# Two-thirds bound for diffusion through an isotropic boundary network

## Statement

A polycrystal consists of grains with lattice diffusivity $D$ and a connected or unconnected set of boundary regions with diffusivity $D_b$ and volume fraction $g$, where $0<g<1$. The solute is dilute, and its boundary concentration is $s$ times the adjoining lattice concentration. Write

$$K_b=sD_b,\qquad r=\frac{D}{K_b},\qquad 0<r<1 .$$

Let $K^*$ be the effective steady permeability, referred to the lattice concentration. The boundary contribution is defined as $K^*-D$. For a statistically isotropic structure it obeys

$$K^*-D\;\le\; gK_b\,\frac{(1-r)(2+r)}{3-g(1-r)}\;<\;\frac{2g}{3-g}\,sD_b . \tag{1}$$

For $g\to0$ and $r\to0$ the bound becomes, to leading order,

$$K^*-D\;\lesssim\;\tfrac23\,g\,sD_b . \tag{2}$$

Slabs parallel to the flux give $K_\parallel-D=g(K_b-D)$, whose leading term is $g\,sD_b$. The coefficient $2/3$ in (2) cannot be lowered: an array of cubic grains attains it in the same limit.

## Premises and conventions

1. **Potential.** Let $u$ be the lattice concentration in a grain and the boundary concentration divided by $s$ in a boundary. With constant $s$ and local segregation equilibrium, $u$ is continuous across each interface. The flux is $-D\nabla u$ in a grain and $-D_b\nabla(su)=-K_b\nabla u$ in a boundary. Hence $\mathbf J=-K\nabla u$ everywhere, with $K=D$ or $K=K_b$, and the steady state requires $\nabla\cdot(K\nabla u)=0$. The normal flux is continuous.

2. **Average.** The structure is represented by a periodic cell, and $\langle\cdot\rangle$ is the volume average over it. The gradient is $\mathbf e=\mathbf E+\nabla\varphi$ with constant $\mathbf E$ and periodic $\varphi$. The effective permeability is a scalar defined by $\langle K\mathbf e\rangle=K^*\mathbf E$ for the steady field.

3. **Isotropy.** Let $\theta=1$ in grains and $\theta=0$ in boundaries, with Fourier coefficients $\theta_{\mathbf k}$. With $\hat{\mathbf k}=\mathbf k/|\mathbf k|$, the premise is

$$\sum_{\mathbf k\ne0}\hat k_i\hat k_j|\theta_{\mathbf k}|^2=\frac{\delta_{ij}}3\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2 . \tag{3}$$

If the two-point correlation depends on distance alone, the spectral weight is equal in all directions and (3) holds in the large-cell limit. Cubic symmetry also gives (3), because a symmetric second-rank tensor with cubic symmetry is a multiple of $\delta_{ij}$. The factor $1/3$ follows from the trace, since $\hat{\mathbf k}\cdot\hat{\mathbf k}=1$.

## Proof of the upper bound

**Step 1: minimum principle.** The steady field minimises $\langle K|\mathbf E+\nabla\varphi|^2\rangle$ over periodic $\varphi$, because this functional is convex and its stationarity condition is $\nabla\cdot(K\mathbf e)=0$. For the steady field, integration by parts gives $\langle\nabla\varphi\cdot K\mathbf e\rangle=0$, so the minimum equals $\mathbf E\cdot\langle K\mathbf e\rangle=K^*E^2$. Every trial $\varphi$ therefore satisfies

$$K^*E^2\le\langle K|\mathbf E+\nabla\varphi|^2\rangle . \tag{4}$$

**Step 2: replace the grains by a polarised boundary medium.** Put $m=K_b-D>0$. For any vector $\mathbf p$, expansion of the square shows that in a grain

$$D|\mathbf e|^2=K_b|\mathbf e|^2+2\mathbf p\cdot\mathbf e+\frac{|\mathbf p|^2}{m}-\frac{|m\mathbf e+\mathbf p|^2}{m}.$$

Dropping the last term gives an upper bound. In the boundaries set $\mathbf p=0$, where $K=K_b$ already. Thus

$$K^*E^2\le\left\langle K_b|\mathbf e|^2+2\mathbf p\cdot\mathbf e+\frac{|\mathbf p|^2}{m}\right\rangle . \tag{5}$$

Choose $\mathbf p=-\beta\theta\mathbf E$ with a real constant $\beta$.

**Step 3: choose the trial field.** The Fourier coefficient of $\nabla\varphi$ is $G_{\mathbf k}\hat{\mathbf k}$. Let $q_{\mathbf k}=\hat{\mathbf k}\cdot\mathbf p_{\mathbf k}$. The part of (5) that depends on $\varphi$ is a sum over $\mathbf k\ne0$ of

$$K_b|G_{\mathbf k}|^2+2\,\mathrm{Re}(G_{\mathbf k}^*q_{\mathbf k})
=K_b\left|G_{\mathbf k}+\frac{q_{\mathbf k}}{K_b}\right|^2-\frac{|q_{\mathbf k}|^2}{K_b}.$$

The choice $G_{\mathbf k}=-q_{\mathbf k}/K_b$ removes the square and leaves $-|q_{\mathbf k}|^2/K_b$. It corresponds to $\varphi_{\mathbf k}=iq_{\mathbf k}/(K_b|\mathbf k|)$, a real periodic function.

**Step 4: use isotropy.** Since $\theta^2=\theta$ and $\langle\theta\rangle=1-g$, Parseval's theorem gives

$$\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2=\langle\theta^2\rangle-\langle\theta\rangle^2=g(1-g).$$

With (3), $\sum_{\mathbf k\ne0}|q_{\mathbf k}|^2=\beta^2E^2g(1-g)/3$. The remaining averages are $2\langle\mathbf p\rangle\cdot\mathbf E=-2(1-g)\beta E^2$ and $\langle|\mathbf p|^2\rangle=(1-g)\beta^2E^2$. Dividing (5) by $E^2$ yields

$$K^*\le K_b-2(1-g)\beta+(1-g)\beta^2\left(\frac1m-\frac{g}{3K_b}\right). \tag{6}$$

**Step 5: optimise.** Because $m<K_b$ and $g<1$, the bracket in (6) is positive. The minimum lies at the reciprocal of the bracket, so

$$K^*\le K_U=K_b-\frac{1-g}{\dfrac1{K_b-D}-\dfrac g{3K_b}} . \tag{7}$$

This is the Hashin–Shtrikman upper bound in three dimensions.

**Step 6: isolate the boundary contribution.** The fraction in (7) equals $3(1-g)K_bm/(3K_b-gm)$. Subtracting $D$ and using $K_b-D=m$ gives

$$K_U-D=m\,\frac{3K_b-gm-3(1-g)K_b}{3K_b-gm}
=\frac{gm(3K_b-m)}{3K_b-gm}.$$

Now $m=K_b(1-r)$ and $3K_b-m=K_b(2+r)$, which proves the first inequality in (1). Its numerator satisfies $(1-r)(2+r)=2-r-r^2<2$, and its denominator $3-g+gr$ exceeds $3-g$. This proves the second inequality. Letting $r$ and $g$ tend to zero gives (2).

**Comparison with parallel slabs.** Dividing the bound by the slab contribution gives

$$\frac{K_U-D}{K_\parallel-D}=\frac{2+r}{3-g(1-r)}<1,$$

since the denominator minus the numerator is $(1-g)(1-r)>0$.

## Proof that the coefficient is sharp

Take cubic cells of edge $d$, each with a centred cubic grain of edge $d-\delta$. The boundary width between neighbouring grains is $\delta$. With $a=\delta/d$,

$$g=1-(1-a)^3,\qquad f=1-(1-a)^2,$$

where $f$ is the area fraction of columns along the flux direction that lie wholly in boundaries.

Let $\mathbf j$ be any periodic divergence-free field with mean $\mathbf J$ parallel to $\mathbf E$. For the steady gradient $\mathbf e$, $\langle\mathbf j\cdot\mathbf e\rangle=\mathbf J\cdot\mathbf E$. The Cauchy–Schwarz inequality then gives

$$J^2\le K^*\left\langle\frac{|\mathbf j|^2}{K}\right\rangle . \tag{8}$$

Choose $\mathbf j$ along the flux direction, with magnitude $K_b$ in the all-boundary columns and $D$ in the others. It does not vary along its own direction, so its divergence vanishes. Its mean is $M=fK_b+(1-f)D$. In the columns that cross grains, $D^2/K\le D$, so the average in (8) is at most $M$. Hence $K^*\ge M$, or

$$K^*-D\ge f(K_b-D). \tag{9}$$

As $a\to0$, $f/g\to2/3$. For $r\to0$ as well, (9) meets the upper bound (2), so the coefficient is sharp.

At finite $a<1$ and $r\to0$, the difference $f-\tfrac23g=a^2-\tfrac23a^3$ is positive. Equation (2) is therefore a leading-order statement, while (1) is the bound at finite $g$.

Parallel slabs are compared with the upper bound (1) and the cubic-grain lower bound (9) in the figure, which shows each boundary contribution divided by $g\,sD_b$ against $g$, at fixed $r=$ 1.00 × 10⁻⁶. Towards small $g$ the two bounds meet at $2/3$, while the slabs stay close to 1. As $g$ grows over the plotted range, both bounds rise above $2/3$ and move apart.

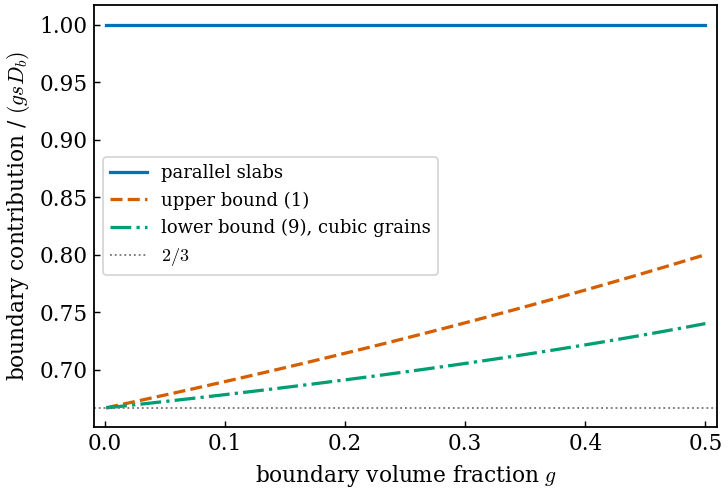

## Numerical illustration: copper through an equiaxed tungsten layer

The layer is modelled by the cubic cells above. The transport and grain parameters are assumed, so the results belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Boundary width $\delta$ | 0.5 nm | assumed |
| Cell edge $d$ | 50 nm | assumed |
| Lattice diffusivity $D$ | 10⁻¹⁸ cm²/s | assumed |
| Boundary diffusivity $D_b$ | 10⁻¹⁴ cm²/s | assumed |
| Segregation factor $s$ | 100 | assumed |
| Layer thickness $L$ | 1000 nm | given |
| Entry lattice concentration $c_0$ | 10¹⁸ cm⁻³ | given |

The exit concentration is zero. The layer is 20 cell edges thick, and its two faces pass through planes of grain centres. These are mirror planes, so the zero-mean periodic $\varphi$ is odd about them and vanishes there. Uniform $u$ on both faces therefore fits the periodic solution, and the flux is $J=K^*c_0/L$.

The geometry gives $g=$ 0.02970, and the permeability ratio is $r=$ 1.00 × 10⁻⁶. The formulas then give:

| Estimate | Permeability (cm²/s) | Flux (cm⁻² s⁻¹) |
|---|---:|---:|
| Lower bound (9) | 1.990 × 10⁻¹⁴ | 1.990 × 10⁸ |
| Upper bound (7) | 2.000 × 10⁻¹⁴ | 2.000 × 10⁸ |
| Parallel slabs | 2.970 × 10⁻¹⁴ | 2.970 × 10⁸ |

The leading form $\tfrac23g\,sD_b$ is 1.980 × 10⁻¹⁴ cm²/s. The upper bound on the boundary contribution is 0.6733 times the parallel-slab contribution. The copper flux through the model layer thus lies between 1.990 × 10⁸ and 2.000 × 10⁸ cm⁻² s⁻¹.